# Weight function of the average density approximation: scaling in a silicon inversion layer

## The equation

The average density approximation evaluates the uniform-gas exchange-correlation energy per electron, $\epsilon(n)$, at a self-consistently averaged density:

$$E=\int n\,\epsilon(\bar n)\,d^2r,\qquad \bar n(\mathbf r)=\int w(|\mathbf r-\mathbf r'|;\bar n(\mathbf r))\,n(\mathbf r')\,d^2r'.$$

The transform $w(q;n)=\int w(r;n)e^{-i\mathbf q\cdot\mathbf r}d^2r$ is normalised to $w(0;n)=1$. Adding a ripple $h\propto\cos\mathbf q\cdot\mathbf r$ to a uniform density $n$ gives, by iteration, $\bar n=n+wh+w\,\partial_nw\,h^2+O(h^3)$. Equating the second-order energy to $\tfrac12\int fh^2d^2r$, with $f(q,n)$ the uniform-gas kernel, requires

$$f=2\epsilon'w+n\epsilon''w^2+2n\epsilon'w\,\partial_nw,\tag{1}$$

where primes denote density derivatives.

## Dimensional analysis

Model the layer as a zero-thickness gas at zero temperature, with $g$ equally filled spin and valley species. The interaction is $\Lambda/r$, where $\Lambda=e^2/(4\pi\varepsilon_0\kappa)$ and $\kappa$ is the relative permittivity. Keep exchange within each species and omit correlation. Then

$$k_F=\sqrt{4\pi n/g},\qquad \epsilon=-\frac{4\Lambda k_F}{3\pi}.$$

Exchange is first order in $\Lambda$, leaving $1/k_F$ as its length scale:

$$f=f_0F(x),\qquad x=\frac{q}{2k_F},\qquad f_0=(n\epsilon)''=-\frac{4\Lambda}{gk_F}.$$

A weight adding no length of its own depends on $x$ alone. Hence $n\,\partial_nw=-\tfrac12x\,dw/dx$, and (1) becomes

$$2xw\frac{dw}{dx}=4w-w^2-3F(x).\tag{2}$$

## Long waves

For a kernel with $F=1+F_2x^2+\dots$, matching powers gives

$$w=1+Cx-\tfrac32(F_2+C^2)x^2+\dots$$

The linear terms in (2) cancel for any $C$, so normalisation leaves $C$ free.

## Short waves

For $F=A/x+B/x^2+\dots$ with $A>0$, a constant limit of $w$ must be 0 or 4. We exclude 4, which puts a delta function into $w(r)$. Matching powers gives

$$w=\frac{3A}{4x}+\left(\frac{3B}{4}-\frac{9A^2}{64}\right)\frac1{x^2}+\dots$$

The difference $\delta$ of two positive solutions $w_a,w_b$ with this tail obeys

$$\frac{d\delta}{dx}=\left(\frac{3F}{w_aw_b}-1\right)\frac{\delta}{2x}\simeq\frac{8}{3A}\delta.$$

A nonzero $\delta$ would grow exponentially, contradicting the decay. The short-wave condition therefore fixes $C$.

## Crossovers in a solvable model

Assume a model kernel constructed to solve (2) in closed form:

$$F=\frac{1+3s+\tfrac43s^2}{(1+s)^3},\qquad w=\frac1{1+s},\qquad s=q\ell.$$

Assuming also $f\to-2\pi\Lambda/(gq)$ at large $q$ sets $\ell=8/(3\pi k_F)$, so $C=-16/(3\pi)$. The asymptotes $w=1$ and $w=1/s$ cross at $x=$ 0.589.

At fixed $q$, $s=\sqrt{n_c/n}$ with crossover density $n_c=16gq^2/(9\pi^3)$:

$$w\simeq\begin{cases}1-\sqrt{n_c/n},&n\gg n_c,\\ \sqrt{n/n_c}-n/n_c,&n\ll n_c.\end{cases}$$

Transforming $w=\int_0^\infty e^{-t(1+s)}dt$ to real space, with $\rho=r/\ell$, and integrating by parts twice gives

$$2\pi\ell^2w(r)=\int_0^\infty\frac{t\,e^{-t}\,dt}{(t^2+\rho^2)^{3/2}}=\frac1\rho-\int_0^\infty e^{-t}\operatorname{arsinh}\frac t\rho\,dt.$$

Expanding the arsinh yields, with Euler's constant $\gamma$,

$$2\pi\ell^2w(r)\simeq\begin{cases}\rho^{-1}+\ln(\rho/2)+\gamma,&\rho\ll1,\\ \rho^{-3}-9\rho^{-5},&\rho\gg1.\end{cases}$$

The leading terms cross at $r=\ell$. The weight beyond that radius is $\int_0^\infty te^{-t}(t^2+1)^{-1/2}dt=$ 0.539.

## Numbers for the layer

Take silicon's static dielectric constant, 11.7 (compiled value, Ioffe Institute), an assumed oxide value of 3.9 and an assumed degeneracy $g=$ 4. At the interface of two half-spaces $\kappa$ is their mean, 7.80. The model gives:

| $n$ (cm⁻²) | $\epsilon$ (meV) | $f_0$ (eV nm²) | $\ell$ (nm) |
|---|---|---|---|
| 10¹¹ | −4.39 | −3.29 | 15.1 |
| 10¹² | −13.9 | −1.04 | 4.79 |
| 10¹³ | −43.9 | −0.329 | 1.51 |

A ripple of period 20 nm has $n_c=$ 2.26 × 10¹² cm⁻². Well above this density $w$ approaches 1, the local density approximation. Changing the oxide rescales $\epsilon$ and $f_0$ as $1/\kappa$ but leaves the averaging length $\ell\propto\sqrt{g/n}$ unchanged.

The weight rises as $\sqrt{n/n_c}$ at low density, passes through $1/2$ at $n_c$ and then approaches the local density value 1 only slowly. The plot shows the model's $w=1/(1+q\ell)$ against density for the ripple of period 20 nm with $g=$ 4, together with these two limits. Even at $n=$ 10¹³ cm⁻² the weight is only 0.68.

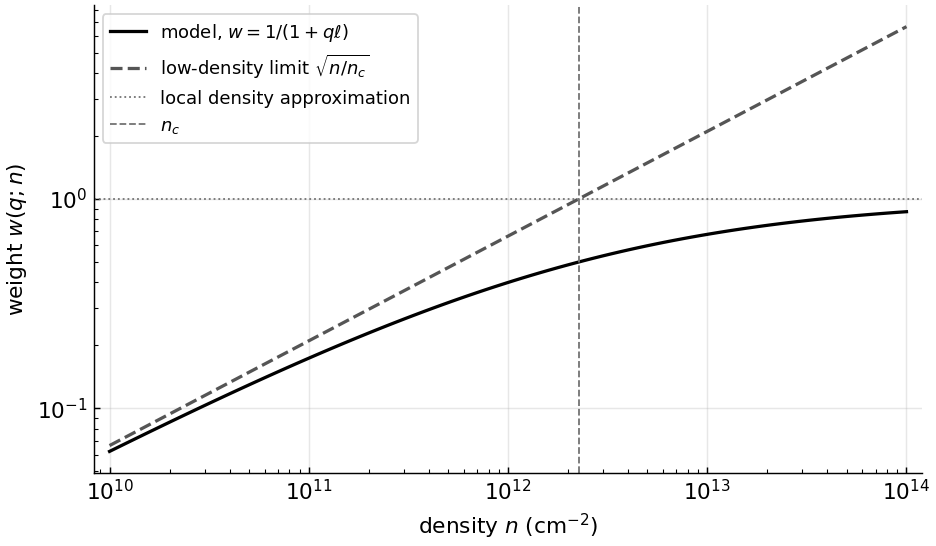

